HOT PLANE AND REVERSAL OF THERMAL DRIFT IN A SOLDER JOINT

QUESTION

A solder joint of height L connects an actively cooled substrate at x = 0 to a chip at x = L. A uniform current heats the joint, and the two ends are held at temperatures that differ by ΔT = T(L) − T(0).

(a) Find the steady temperature profile.
(b) Locate the plane at which the temperature gradient vanishes.
(c) Derive the necessary and sufficient condition for the hottest plane to lie inside the joint.
(d) Find the peak temperature and the heat leaving through each end.
(e) Show that the thermal drift of atoms reverses at the internal hot plane, and find its effect on the concentration there.
(f) Apply the results to a model joint at two settings of the substrate cooling.

PREMISES AND CONVENTIONS

P1. The state is steady and the temperature T depends on x alone. No heat passes through the side walls.

P2. The solder is treated as a homogeneous solid with constant thermal conductivity κ > 0 and constant resistivity ρ > 0. The current density j is uniform, directed along the x axis and nonzero. Its sign is that of its x component.

P3. Joule heat is the sole heat source. Its power per volume is q = ρj², so q > 0 for either current direction.

P4. The end temperatures are T(0) = T₀ and T(L) = T₀ + ΔT. A positive ΔT means that the chip end is hotter than the substrate end.

P5. Relative to the lattice, a diffusing species has the thermal drift velocity

   v = −M dT/dx,   M = D Q*/(k_B T²).

Here D > 0 is its diffusion coefficient and Q* its heat of transport. Q* is nonzero and keeps one sign throughout the joint. With this convention, Q* > 0 means drift towards lower temperature.

An internal hot plane is a plane with 0 < x < L at which T is higher than at every other plane of the joint, both ends included.

SOLUTION

(a) Temperature profile

Let J = −κ dT/dx be the heat flux in the +x direction (Fourier's law). Consider a slice between x and x + dx. In the steady state its net heat outflow per area equals the heat produced in it:

   J(x + dx) − J(x) = q dx.

Dividing by dx and inserting Fourier's law with constant κ gives

   d²T/dx² = −q/κ.   (1)

One integration gives dT/dx = A − qx/κ, where A is the gradient at x = 0. A second integration, with T(0) = T₀, gives

   T(x) = T₀ + Ax − qx²/(2κ).

The condition at x = L reads ΔT = AL − qL²/(2κ), and therefore

   A = ΔT/L + qL/(2κ).   (2)

Substituting A and collecting the terms in q yields

   T(x) = T₀ + ΔT x/L + q x(L − x)/(2κ).   (3)

The first two terms are the straight line between the end temperatures. The third term is the Joule contribution, which vanishes at both ends.

(b) Plane of zero gradient

Differentiating (3) gives

   dT/dx = ΔT/L + q(L − 2x)/(2κ).

Setting this to zero and solving for x gives one root:

   x* = L/2 + κΔT/(qL).   (4)

Since x* = κA/q, the gradient can be written as

   dT/dx = (q/κ)(x* − x).   (5)

For ΔT > 0 the root is displaced from the middle towards the chip, and for ΔT < 0 towards the substrate. The displacement is thus towards the hotter end. At this stage x* may lie inside or outside the joint.

(c) Criterion for an internal hot plane

Because q/κ > 0, the sign of the gradient in (5) is the sign of x* − x. There are three cases.

   Case 1: 0 < x* < L. The temperature rises strictly from x = 0 to x* and falls strictly from x* to L. The plane x* is the unique hottest plane, and it is internal.

   Case 2: x* ≥ L. The gradient is positive for all 0 < x < L. The hottest plane is the chip end.

   Case 3: x* ≤ 0. The gradient is negative for all 0 < x < L. The hottest plane is the substrate end.

The three cases cover all values of x*. An internal hot plane therefore exists if and only if 0 < x* < L. Inserting (4) and subtracting L/2 from each member turns this condition into

   −L/2 < κΔT/(qL) < L/2.

Multiplication by the positive quantity qL/κ preserves the inequalities and gives

   |ΔT| < ΔT_c,   ΔT_c = qL²/(2κ) = ρj²L²/(2κ).   (6)

This is the required criterion, and it is both necessary and sufficient. At equality, x* coincides with the hotter end, so there is no internal hot plane.

Solving (6) for the current density gives the equivalent form

   |j| > j_c,   j_c = (1/L) √(2κ|ΔT|/ρ).   (7)

In terms of ΔT_c, the position (4) becomes

   x*/L = (1/2)(1 + ΔT/ΔT_c).   (8)

(d) Peak temperature and heat balance

Integrating (5) from x* to x gives

   T(x) = T(x*) − q(x − x*)²/(2κ).   (9)

Evaluating (9) at x = 0 and at x = L gives the rise of the peak above each end:

   T(x*) − T(0) = q x*²/(2κ) = ΔT_c (x*/L)²,   (10)
   T(x*) − T(L) = q(L − x*)²/(2κ) = ΔT_c (1 − x*/L)².   (11)

For equal end temperatures x* = L/2, and the peak rise is ΔT_c/4. The critical end difference is therefore four times the peak rise that the same current produces between equal end temperatures.

From (5), the heat flux is

   J(x) = q(x − x*).   (12)

For 0 < x* < L, the power per area leaving through the substrate end is −J(0) = qx*, and that leaving through the chip end is J(L) = q(L − x*). Both are positive and their sum is qL, the total Joule power per area. Each end removes the heat produced between itself and the hot plane. If x* > L, then J(L) < 0: heat enters from the chip, and the substrate removes both this heat and all the Joule heat.

(e) Reversal of the thermal drift

Inserting (5) into the drift law of P5 gives

   v(x) = M (q/κ)(x − x*).   (13)

The factor M varies with x through D and T, but by P5 it keeps one sign. Hence v changes sign at x* and at no other plane.

   For Q* > 0, v is negative below x* and positive above it. Atoms drift away from the hot plane towards both ends.

   For Q* < 0, both signs are reversed. Atoms drift from both sides towards the hot plane.

Thermomigration thus acts in opposite directions in the two parts of one joint when (6) is satisfied. When (6) is not satisfied, x* is not an internal plane and v has one direction throughout the interior.

Let c be the number of atoms of the species per volume, uniform at the instant considered. Thermal drift contributes −c dv/dx to ∂c/∂t. Differentiating (13) gives

   dv/dx = M q/κ + (dM/dx)(q/κ)(x − x*).

The second term vanishes at x*, so that

   (∂c/∂t) from thermal drift at x* = −c M(x*) q/κ.   (14)

The hot plane is depleted of the species if Q* > 0 and enriched if Q* < 0.

The reversal concerns the thermal part of the drift. Suppose that electromigration adds the velocity v_e = D Z* e ρj/(k_B T), where Z* is the signed effective charge number and e the elementary charge. At x* the thermal part is zero and the total drift equals v_e. For Z* ≠ 0 this is nonzero, so the total drift does not vanish at the hot plane.

(f) Numerical illustration: model solder joint on an actively cooled substrate

The eutectic Sn–Pb joint is represented by a homogeneous model solder with assumed resistivity ρ = 1.5 × 10⁻⁷ Ω m and assumed thermal conductivity κ = 50 W/(m K). The results below are those of this model. The given height is L = 100 µm and the given current density is j = 5 × 10⁴ A/cm².

The Joule power per volume is

   q = ρj² = 3.75 × 10¹⁰ W/m³,

and the critical end difference from (6) is

   ΔT_c = qL²/(2κ) = 3.75 K.

Two cooling settings are given. In setting A the chip end is 2 K hotter than the substrate end. In setting B it is 5 K hotter.

Setting A. Here ΔT < ΔT_c, so an internal hot plane exists. Equation (4) places it at

   x* = 76.7 µm from the substrate,

which is 23.3 µm from the chip. By (10) and (11), the peak is 2.20 K above the substrate end and 0.204 K above the chip end. The difference of these two rises is ΔT, as it must be. The gradients from (5) are

   at the substrate end: 57.5 K/mm,
   at the chip end: −17.5 K/mm.

Their opposite signs show the reversal. A species with Q* > 0 drifts towards the substrate below the hot plane and towards the chip above it.

Setting B. Here ΔT > ΔT_c, so there is no internal hot plane. Equation (4) gives the formal value x* = 117 µm, which exceeds L. The gradient at the chip end is 12.5 K/mm. It is positive, as is the gradient everywhere else in the joint. A species with Q* > 0 now drifts towards the substrate throughout the joint.

Settings A and B are compared with the boundary case ΔT = ΔT_c through the temperature rise T(x) − T₀ from (3), for the same model joint of height L = 100 µm at j = 5 × 10⁴ A/cm². In setting A the temperature peaks inside the joint and falls towards the chip, whereas in setting B it rises all the way to the chip. In the boundary case the profile becomes level exactly at the chip end.

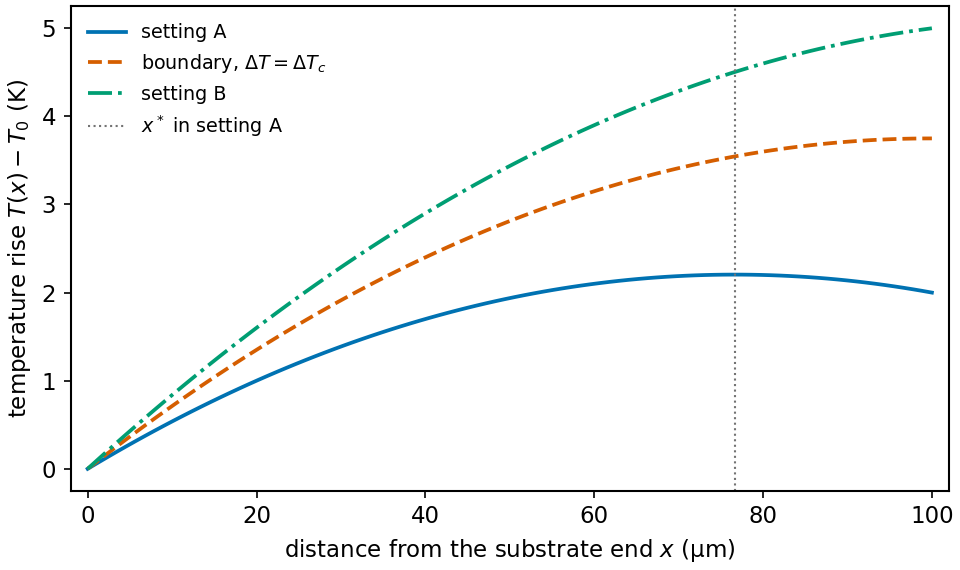

With the end difference of setting B maintained, (7) gives the current density above which an internal hot plane exists:

   j_c = 5.77 × 10⁴ A/cm².

Result: at the given current density, the model joint has opposing thermal drifts in setting A and a single drift direction in setting B. The boundary between the two behaviours is an end difference of 3.75 K.